# Half-rise time of a diamond plate in the laser flash method

## Problem

A polycrystalline diamond plate of thickness $L$ is heated at its front face by a light pulse, and a detector watches the rear face. I want the through-plane thermal diffusivity $D$. The absorbed energy is unknown, and so is the gain of the detector. The readings are set data of this problem, so the diffusivity found belongs to the model plate that they define.

| Quantity | Value |
|---|---|
| thickness $L$ | 0.5 mm |
| standard uncertainty of $L$ | 5 µm |
| detector signal before the pulse, $S_0$ | 0.20 V |
| final detector signal, $S_\infty$ | 1.00 V |
| signal passes 0.40 V at | 26.7 µs |
| signal passes 0.60 V at | 40.0 µs |
| signal passes 0.80 V at | 60.7 µs |
| standard uncertainty of each time | 0.4 µs |

Times count from the pulse, which in parts (a) to (c) is instantaneous.

- (a) Derive the relation between $D$ and the half-rise time, and evaluate $D$.
- (b) Find the standard uncertainty of $D$.
- (c) Use the other two times to test the model.
- (d) The same energy is now delivered at constant power during 4 µs, and the clock starts with the pulse. When does the signal reach half of its final rise, and what error in $D$ follows if the pulse length is ignored?

## Premises and conventions

I take the plate as homogeneous, with constant thermal conductivity $k$ and constant heat capacity per volume $C$, so that $D=k/C$. The pulse covers the front face uniformly and all of its energy is absorbed at that face. No heat leaves the plate. The heat flow is then one-dimensional, along $x$, with the front at $x=0$ and the rear at $x=L$.

I write $T(x,t)$ for the temperature rise above the initial uniform temperature and $Q$ for the absorbed energy per area. The detector signal is linear in the rear-face rise, $S=S_0+g\,T(L,t)$, with unknown constant gain $g$.

## (a) The rear-face temperature

For $t>0$ I have to solve

$$\frac{\partial T}{\partial t}=D\,\frac{\partial^2 T}{\partial x^2},\qquad \frac{\partial T}{\partial x}=0\ \text{ at } x=0 \text{ and } x=L .$$

The functions $\cos(n\pi x/L)\,e^{-n^2\pi^2Dt/L^2}$ with $n=0,1,2,\dots$ satisfy both the equation and the boundary conditions, so I expand

$$T(x,t)=a_0+\sum_{n=1}^{\infty}a_n\cos\frac{n\pi x}{L}\,e^{-n^2\pi^2Dt/L^2}.$$

To fix the coefficients, I first put the energy into a layer of thickness $\varepsilon$, where the initial rise is $Q/(C\varepsilon)$. The mean over the plate gives $a_0=Q/(CL)$. Since $\int_0^L\cos^2(n\pi x/L)\,dx=L/2$ for $n\ge1$,

$$a_n=\frac{2}{L}\int_0^{\varepsilon}\frac{Q}{C\varepsilon}\cos\frac{n\pi x}{L}\,dx=\frac{2Q}{CL}\,\frac{\sin(n\pi\varepsilon/L)}{n\pi\varepsilon/L}\;\longrightarrow\;\frac{2Q}{CL}\quad(\varepsilon\to0).$$

The exponentials make the series converge uniformly in $\varepsilon$ at each fixed $t>0$, so the limit may be taken term by term. At the rear face $\cos n\pi=(-1)^n$. With the dimensionless time

$$\omega=\frac{\pi^2Dt}{L^2}$$

the result is

$$T(L,t)=\frac{Q}{CL}\,f(\omega),\qquad f(\omega)=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\omega}.$$

As $t\to\infty$, $f\to1$, and the final rise is $Q/(CL)$. The normalised signal is therefore

$$\frac{S(t)-S_0}{S_\infty-S_0}=f(\omega).$$

Both $Q$ and $g$ have cancelled, and so has $C$. If the absorbed energy were doubled, the final signal would move to 1.80 V and the half level to 1.00 V, but the half level would be reached at the same time.

### One half-rise time, and its value

I need to know that $f=1/2$ has a single solution. With $q=e^{-\omega}$, where $0<q<1$, Jacobi's triple product identity gives

$$f=\prod_{n=1}^{\infty}\left(1-q^{2n}\right)\left(1-q^{2n-1}\right)^2 .$$

Every factor is positive and decreases with $q$, while $q$ decreases with time. Hence $f$ rises monotonically from 0 to 1 and passes each level between them once.

The half-rise condition $f=1/2$ reads

$$q-q^4+q^9-\dots=\frac14 .$$

Its successive truncations give the following values for $\omega_{1/2}/\pi^2$:

| Terms kept | $\omega_{1/2}/\pi^2$ |
|---|---|
| one, $q=1/4$ | 0.140461 |
| two | 0.138783 |
| twelve | 0.138785 |

The terms alternate and decrease, so the remainder of the twelve-term sum is smaller than the next term, $q^{13^2}$. I use the last row, with $\omega_{1/2}=$ 1.3698. Solving the definition of $\omega$ for $D$ gives

$$\boxed{D=\frac{\omega_{1/2}}{\pi^2}\,\frac{L^2}{t_{1/2}}},\qquad t_{1/2}=0.1388\,\frac{L^2}{D}.$$

### Check by images

A second route avoids the cosine series. In a half-space $x>0$ with an adiabatic surface, energy $Q$ per area released at $x=0$ gives

$$T=\frac{Q}{C\sqrt{\pi Dt}}\,e^{-x^2/(4Dt)},$$

which solves the heat equation and contains the energy $Q$ per area. Repeating this source at all even multiples of $L$ makes the field symmetric about $x=0$ and about $x=L$, so both faces are adiabatic. The rear face lies at odd multiples of $L$ from the sources, with two sources at each distance. Dividing by $Q/(CL)$, I get

$$f=\frac{2L}{\sqrt{\pi Dt}}\sum_{m=0}^{\infty}\exp\left[-\frac{(2m+1)^2L^2}{4Dt}\right].$$

At $Dt/L^2=$ 0.13879 this sum gives $f=$ 0.50000, as it should.

### The number

The half level is the mean of the initial and final signals, 0.60 V, and the table gives $t_{1/2}=$ 40.0 µs. Thus

$$D=0.1388\times\frac{(0.5\ \mathrm{mm})^2}{40.0\ \mathrm{\mu s}}=8.67\ \mathrm{cm^2/s}.$$

## (b) Uncertainty

From $D\propto L^2/t_{1/2}$ I have, to first order,

$$\frac{\delta D}{D}=2\,\frac{\delta L}{L}-\frac{\delta t}{t_{1/2}} .$$

For uncorrelated errors with standard uncertainties $u$, the variances add:

$$\frac{u(D)}{D}=\sqrt{\left(\frac{2u(L)}{L}\right)^2+\left(\frac{u(t)}{t_{1/2}}\right)^2}.$$

The thickness contributes 2.0 % and the time 1.0 %. Together they give 2.2 %, or $u(D)=$ 0.19 cm²/s. The thickness is the larger source of uncertainty here.

## (c) The rest of the curve

One reading gives one $D$ whatever the shape of the curve. To test the shape, I solve $f(\omega_p)=p$ for $p=1/4$ and $p=3/4$ as well, and form $D=(\omega_p/\pi^2)\,L^2/t_p$ from each reading.

| Level $p$ | $\omega_p/\pi^2$ | $t_p$ (µs) | $D$ (cm²/s) |
|---|---|---|---|
| 1/4 | 0.09273 | 26.7 | 8.682 |
| 1/2 | 0.1388 | 40.0 | 8.674 |
| 3/4 | 0.2105 | 60.7 | 8.669 |

The thickness enters all three rows in the same way, so its error cancels in their ratios. The first and last values differ from the middle one by at most 0.093 %. This is less than the smallest relative timing uncertainty among the three readings, 0.66 %. The readings are consistent with the adiabatic model and a single diffusivity.

The calculated curve passes through all three readings on the scale of the plot. It shows the normalised signal $f(\omega)$ against time for an instantaneous pulse, with $L=$ 0.5 mm and $D=$ 8.67 cm²/s held fixed. Since this $D$ comes from the half-rise time, the middle reading lies on the curve by construction, and the other two test its shape.

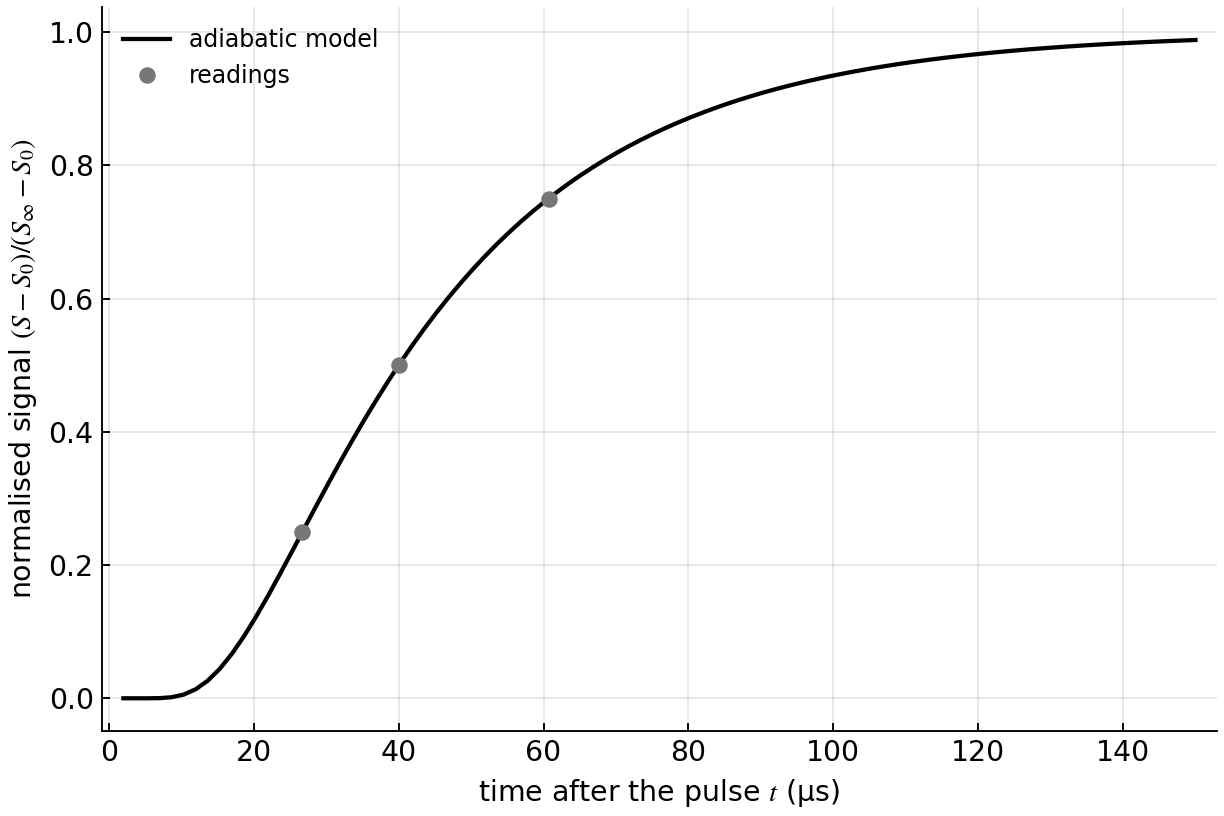

The same test can be put without any $D$ or $L$: the model requires $t_{3/4}/t_{1/2}=$ 1.517, and the readings give 1.518.

## (d) A pulse of finite length

Let the pulse last from $0$ to $\tau$ at constant power, with the same total energy. The heat equation is linear, so the response is the average of instantaneous responses released at times $s$ within the pulse. In dimensionless form, with $\omega_\tau=\pi^2D\tau/L^2$, and for $t>\tau$,

$$F(\omega)=\frac{1}{\omega_\tau}\int_0^{\omega_\tau}f(\omega-u)\,du
=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\omega}\,\frac{e^{n^2\omega_\tau}-1}{n^2\omega_\tau}.$$

Here $\tau=$ 4 µs, so $\omega_\tau=$ 0.1370. Solving $F=1/2$ gives $\omega=$ 1.4389, and the half level is reached at

$$t=\frac{\omega L^2}{\pi^2D}=42.018\ \mathrm{\mu s}.$$

To see where the delay comes from, I expand $f$ about the middle of the pulse. The term linear in the distance from the middle averages to zero, and

$$F(\omega)=f\left(\omega-\tfrac{\omega_\tau}{2}\right)+\frac{\omega_\tau^2}{24}\,f''\left(\omega-\tfrac{\omega_\tau}{2}\right)+\dots$$

The leading delay is therefore $\tau/2=$ 2.00 µs. The next term adds

$$\delta\omega=-\frac{\omega_\tau^2}{24}\,\frac{f''(\omega_{1/2})}{f'(\omega_{1/2})},$$

which corresponds to 0.018 µs.

If I inserted the late time into the boxed formula unchanged, I would get $D=$ 8.26 cm²/s, which is 4.8 % too low. That bias exceeds the standard uncertainty found in (b). Counting time from the middle of the pulse instead leaves an error of 0.045 %.

## Result

- (a) $D=$ 8.67 cm²/s, from $t_{1/2}=$ 0.1388 $L^2/D$, without the absorbed energy or the detector gain.
- (b) The standard uncertainty is 0.19 cm²/s.
- (c) The quarter-rise and three-quarter-rise times agree with this value within their timing uncertainty.
- (d) The 4 µs pulse moves the half level to 42.02 µs after the pulse starts, and subtracting half the pulse length removes the leading error.